Interface generation under hole accumulation: two derivations for a multi-pinned-phase CCD at 250 K

1. The result and its setting

During integration, a multi-pinned-phase (MPP) CCD holds all its gate phases at a bias that inverts the surface of its n-type buried channel. Holes then collect at the silicon surface under the oxide, and the field draws electrons away from the surface into the channel. An electron that an interface trap releases into the conduction band therefore ends up in the pixel's charge packet. The number of such electrons per area and time is the interface part of the dark signal.

For a uniform density of interface traps, equal capture cross-sections for electrons and holes, and fully drained electrons, this generation rate is

U = σ v_th kT Dit n_i · b / sinh b, with cosh b = p_s / (2 n_i).

For p_s much larger than n_i it tends to

U → 2 σ v_th kT Dit n_i² · ln(p_s/n_i) / p_s.

The symbols are:

U: net generation rate per interface area, counted positive for generation
σ: capture cross-section, the same for both carriers
v_th: thermal velocity, the same for both carriers
Dit: number of traps per area and energy, independent of energy
n_i: intrinsic carrier concentration
p_s, n_s: hole and electron concentrations per volume at the interface
k, T: Boltzmann constant and absolute temperature

Two routes lead to this result. The first balances the mean occupancy of a trap and integrates over energy with a hyperbolic identity. The second follows a single trap through its waiting times and does the energy integral by residues.

2. The rates that both routes use

Each trap has one energy level E and two states: filled (one electron on the level) and empty (no electron on it). Measure the level from the intrinsic level E_i in units of kT:

x = (E − E_i) / kT.

Write c = σ v_th for the capture coefficient. An empty trap captures electrons at the rate c n_s, and a filled trap captures holes at the rate c p_s. Capturing a hole means that the trapped electron drops into the valence band.

The emission rates follow from detailed balance. In thermal equilibrium with Fermi level E_F, non-degenerate carriers have the concentrations

n_0 = n_i exp[(E_F − E_i)/kT], p_0 = n_i exp[(E_i − E_F)/kT].

The filled fraction f_0 obeys f_0/(1 − f_0) = exp[(E_F − E)/kT], where the two trap states are given equal statistical weight. Electron emission must balance electron capture, so e_n f_0 = c n_0 (1 − f_0). Hole emission must balance hole capture, so e_p (1 − f_0) = c p_0 f_0. Solving the two conditions gives

e_n = c n_1, with n_1 = n_i exp(x),
e_p = c p_1, with p_1 = n_i exp(−x).

The Fermi level has dropped out. The product n_1 p_1 equals n_i² for every trap level. Both routes assume that these emission rates keep their equilibrium values when the surface is out of equilibrium.

Drained electrons means n_s = 0. Three processes then remain:

empty → filled, by hole emission, at the rate e_p = c p_1
filled → empty, by electron emission, at the rate e_n = c n_1
filled → empty, by hole capture, at the rate h = c p_s

The second process delivers a dark electron. The third returns the trap to its empty state without delivering one. This is how accumulated holes suppress the dark signal.

3. First route: occupancy balance and a window in energy

Step 1: the occupancy. Let f be the mean filled fraction of the traps at level E. In the steady state, filling and emptying balance:

c p_1 (1 − f) = c (n_1 + p_s) f.

Hence

f = p_1 / (p_s + n_1 + p_1).

Step 2: the rate per trap. Each trap delivers electrons to the conduction band at the mean rate

g = c n_1 f = c n_i² / (p_s + n_1 + p_1) = c n_i² / (p_s + 2 n_i cosh x).

Step 3: the sum over traps. There are Dit dE traps per area in the interval dE, and dE = kT dx. Extend the energy range to infinity on both sides; section 5 works out the effect of a finite band gap. Then

U = c kT Dit n_i² ∫ dx / (p_s + 2 n_i cosh x).

With p_s = 2 n_i cosh b, where b > 0 and p_s > 2 n_i, this becomes

U = (c kT Dit n_i / 2) · J, J = ∫ dx / (cosh b + cosh x).

Step 4: the integrand as a difference of two steps. Put A = (x + b)/2 and B = (x − b)/2. Then

cosh x + cosh b = 2 cosh A cosh B,
tanh A − tanh B = sinh(A − B) / (cosh A cosh B) = sinh b / (cosh A cosh B).

Together these give

1 / (cosh x + cosh b) = (tanh A − tanh B) / (2 sinh b).

The right side is a smooth step up at x = −b followed by a smooth step down at x = +b.

Step 5: the integral. An antiderivative of tanh[(x + b)/2] is 2 ln cosh[(x + b)/2], and likewise for −b. Between −L and L the integral is therefore

J(L) = (2 / sinh b) · ln{ cosh[(L + b)/2] / cosh[(L − b)/2] }.

As L grows without limit, the ratio in the braces tends to exp(b). This gives

J = 2b / sinh b,

and so

U = σ v_th kT Dit n_i · b / sinh b.

Step 6: strong accumulation. Let r = p_s/n_i = 2 cosh b. Then

ln r = b + ln[1 + exp(−2b)].

Divide the full result by the proposed limit. The common factors cancel and leave

(b / sinh b) / (2 ln r / r) = b coth b / { b + ln[1 + exp(−2b)] }.

For large b, coth b tends to 1 and the logarithm in the denominator tends to 0. The quotient therefore tends to 1, which proves the limit.

The window also explains the form of the limit. At x = ±b the denominator of g is 2 p_s, so g there is half of c n_i²/p_s. For large b, the rate per trap inside the window is close to c n_i²/p_s, and the window is 2b kT wide in energy. Height times width times Dit gives 2 c kT Dit n_i² b/p_s, with b tending to ln(p_s/n_i). More holes lower the window in proportion to 1/p_s and widen it logarithmically.

4. Second route: waiting times and residues

Step 1: the time between two delivered electrons. Follow one trap from the moment it has just emitted an electron into the conduction band. It is now empty. Let τ be the mean time until its next such emission.

The trap first waits for a hole emission, which takes the mean time 1/e_p. It is then filled. Electron emission and hole capture now compete, and the first of them occurs after the mean time 1/(e_n + h). With probability e_n/(e_n + h) it is electron emission, and the wait is over. With probability h/(e_n + h) it is hole capture. The trap is then empty again and has the whole mean time τ still ahead of it. Hence

τ = 1/e_p + 1/(e_n + h) + [h/(e_n + h)] τ.

Move the last term to the left and multiply by (e_n + h)/e_n:

τ = (e_n + h)/(e_n e_p) + 1/e_n = (e_n + e_p + h) / (e_n e_p).

Step 2: the rate per trap. Each emission leaves the trap in the same empty state, so successive intervals are independent and have the same distribution. By the renewal theorem, the long-term number of emissions per time is

1/τ = e_n e_p / (e_n + e_p + h) = c n_i² / (p_s + n_1 + p_1).

The occupancy was not needed.

Step 3: the sum over traps. Let a = p_s/(2 n_i). Adding the rates 1/τ of all traps, again with the energy range extended to infinity, gives

U = (c kT Dit n_i / 2) · J, J = ∫ dx / (a + cosh x).

Step 4: the contour. Consider the function

F(z) = z / (a + cosh z)

on the rectangle with corners −L, L, L + 2πi and −L + 2πi, traversed counterclockwise. The function cosh z repeats after 2πi, while the factor z grows by 2πi. In the limit of large L the two horizontal sides contribute

∫ x dx/(a + cosh x) − ∫ (x + 2πi) dx/(a + cosh x) = −2πi J.

On the vertical sides |cosh z| is at least sinh L and |z| is at most L + 2π. For large L, |F| is therefore at most (L + 2π)/(sinh L − a). This tends to zero while the length of each side stays 2π, so the vertical sides drop out.

Step 5: the residues for a > 1. Write a = cosh b with b > 0. Inside the rectangle, a + cosh z vanishes at z = iπ + b and z = iπ − b. The derivative of the denominator is sinh z, which equals −sinh b at the first point and +sinh b at the second. The residues add up to

(iπ + b)/(−sinh b) + (iπ − b)/(sinh b) = −2b / sinh b.

The residue theorem states −2πi J = 2πi · (−2b/sinh b). Hence J = 2b/sinh b, and

U = σ v_th kT Dit n_i · b / sinh b.

Step 6: few holes. The same contour serves for 0 ≤ a < 1. Write a = cos β with 0 < β ≤ π/2. The poles now lie at i(π + β) and i(π − β), still inside the rectangle, and their residues add up to −2β/sin β. Hence

U = σ v_th kT Dit n_i · β / sin β, with cos β = p_s / (2 n_i).

At p_s = 2 n_i both forms tend to σ v_th kT Dit n_i. For a surface without free carriers, p_s = 0 and β = π/2, which gives

U_dep = (π/2) σ v_th kT Dit n_i.

This is the reference against which the effect of the holes can be judged.

Step 7: strong accumulation. For a > 1, solving cosh b = a gives

b = ln[a + √(a² − 1)], sinh b = √(a² − 1).

Insert these with a = p_s/(2 n_i):

U = 2 σ v_th kT Dit n_i² · ln{ [p_s + √(p_s² − 4 n_i²)] / (2 n_i) } / √(p_s² − 4 n_i²).

When p_s is much larger than n_i, both roots tend to p_s in ratio, and the expression tends to 2 σ v_th kT Dit n_i² ln(p_s/n_i)/p_s.

5. What each route assumes

Both routes share these premises:

• Each trap has two states and one level, and traps act independently.
• Capture is proportional to the local carrier concentration, and emission keeps its equilibrium rate.
• σ and v_th are equal for both carriers and independent of energy.
• Dit is uniform, and the energy range is extended to infinity.
• p_s is constant over the interface and in time, and n_s = 0.

The agreement of the routes checks the trap statistics and the integration. It does not check these shared premises.

The first route further assumes that the mean occupancy is stationary. It uses a real b, hence p_s > 2 n_i. Its antiderivative also gives the result for a finite energy range.

The second route further assumes that transitions have no memory, so that waiting times are exponential, and that the observation is long compared with τ. Its contour needs the infinite energy range, but it covers p_s < 2 n_i as well.

Three of the shared premises can be relaxed within the same algebra.

Finite band gap. Let the traps fill a gap of width E_g with E_i at its centre, and put L = E_g/(2kT). Step 5 of the first route then replaces the factor b by

ln{ cosh[(L + b)/2] / cosh[(L − b)/2] }.

The infinite range is a good replacement when the window edge at b lies several units below L.

Incomplete drainage. With n_s > 0, the steady balance gives f = (n_s + p_1)/(n_s + p_s + n_1 + p_1). The net electron delivery per trap, c n_1 f − c n_s (1 − f), becomes

g = c (n_i² − n_s p_s) / (n_s + p_s + n_1 + p_1).

The result thus acquires the factor 1 − n_s p_s/n_i², and p_s + n_s replaces p_s in cosh b. For p_s ≥ n_i, the condition for drained electrons is therefore n_s ≪ n_i²/p_s. Under accumulation this is far stricter than n_s ≪ p_s. In terms of quasi-Fermi levels, n_s p_s = n_i² exp(−Δ/kT), where Δ is the height of the hole level above the electron level. The factor is then 1 − exp(−Δ/kT).

Unequal cross-sections. Let σ_n and σ_p be the cross-sections for electrons and holes, with a common v_th. The rate per trap becomes

g = v_th σ_n σ_p n_i² / (σ_n n_1 + σ_p p_1 + σ_p p_s).

The sum σ_n exp(x) + σ_p exp(−x) equals 2 √(σ_n σ_p) cosh(x + δ), with δ = ½ ln(σ_n/σ_p). The shift δ drops out of an integral over all x. The result keeps its form when √(σ_n σ_p) replaces σ and

cosh b = √(σ_p/σ_n) · p_s / (2 n_i).

For large b this gives

U → 2 σ_n v_th kT Dit n_i² · ln[√(σ_p/σ_n) p_s/n_i] / p_s.

Outside the logarithm, the hole cross-section has cancelled. Faster hole capture empties the traps sooner, but faster hole emission refills them in the same proportion.

6. A worked model at 250 K

Take a model MPP pixel with these assumed parameters:

n_i = 10⁸ cm⁻³
σ = 10⁻¹⁵ cm²
v_th = 10⁷ cm/s
Dit = 10¹⁰ cm⁻² eV⁻¹
interface area per pixel = 10⁻⁶ cm²
half of the band gap = 0.56 eV

The thermal energy kT is 21.5 meV. Without free carriers at the surface, the generation rate is U_dep = 3.38 × 10⁸ cm⁻² s⁻¹, or 338 electrons per second in the pixel.

Three assumed hole concentrations give:

p_s = 10¹⁵ cm⁻³: b = 16.1, U = 694 cm⁻² s⁻¹
p_s = 10¹⁶ cm⁻³: b = 18.4, U = 79.4 cm⁻² s⁻¹
p_s = 10¹⁷ cm⁻³: b = 20.7, U = 8.93 cm⁻² s⁻¹

At the highest of these concentrations, U_dep/U is 3.79 × 10⁷. The pixel then collects 8.93 × 10⁻⁶ interface electrons per second, which corresponds to a mean time of 1.12 × 10⁵ s between two of them. These figures describe the interface traps of the model; bulk generation is not part of it.

Compared with the constant depleted rate U_dep, the rate U for p_s > 2 n_i is lower throughout the plotted range and falls further behind as holes accumulate. The plot shows both rates against p_s at T = 250 K and n_i = 10⁸ cm⁻³, with σ, v_th and Dit also held at the model's values. On the logarithmic axes the curve for U becomes almost straight at large p_s, where the rate falls nearly in proportion to 1/p_s.

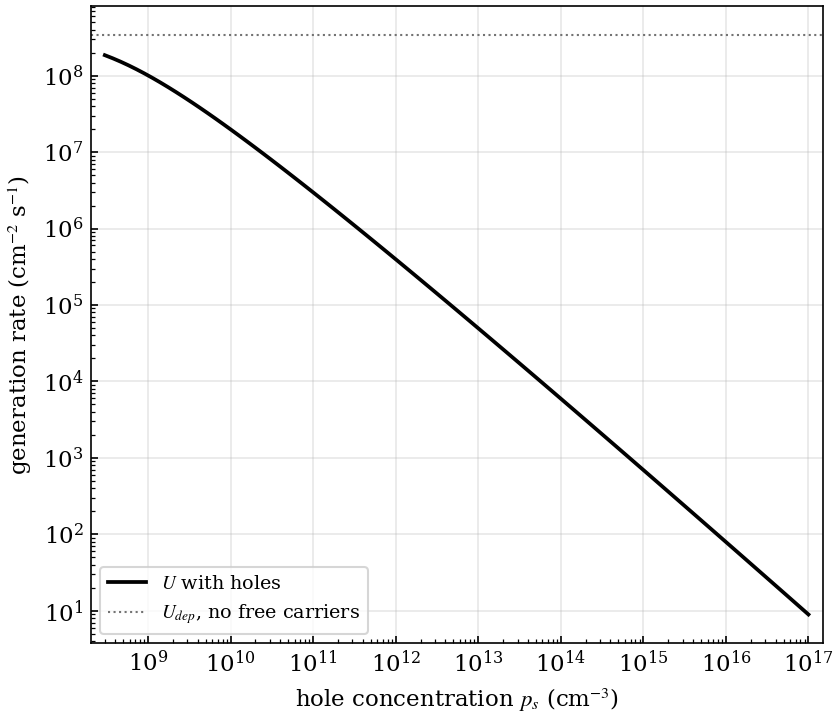

The last tenfold increase of p_s lowers U by a factor of 8.89. The factor falls short of 10 because the energy window widens from b = 18.4 to b = 20.7.

Two premises can be checked with the same numbers. The half gap corresponds to L = 26.0, which lies above the window edge at the highest p_s. Cutting the energy range at the band edges lowers U by 0.025 percent there.

For the drainage, n_i²/p_s is 0.100 cm⁻³ at the highest p_s. An electron concentration of this size would bring net generation to zero. To keep the reduction of the factor 1 − exp(−Δ/kT) to 1 percent, the quasi-Fermi levels must be kT ln 100 = 99.2 meV apart.

The depleted and the accumulated surface differ in how their rates depend on n_i. Hold σ, v_th, T, Dit and p_s fixed and vary n_i. The depleted rate is proportional to n_i, so its logarithmic slope d ln U/d ln n_i is 1. For strong accumulation, differentiating the limit gives

d ln U / d ln n_i = 2 − 1 / ln(p_s/n_i),

which is 1.95 at the highest p_s. A given relative drop in n_i thus lowers the accumulated rate by nearly the square of the factor by which it lowers the depleted rate.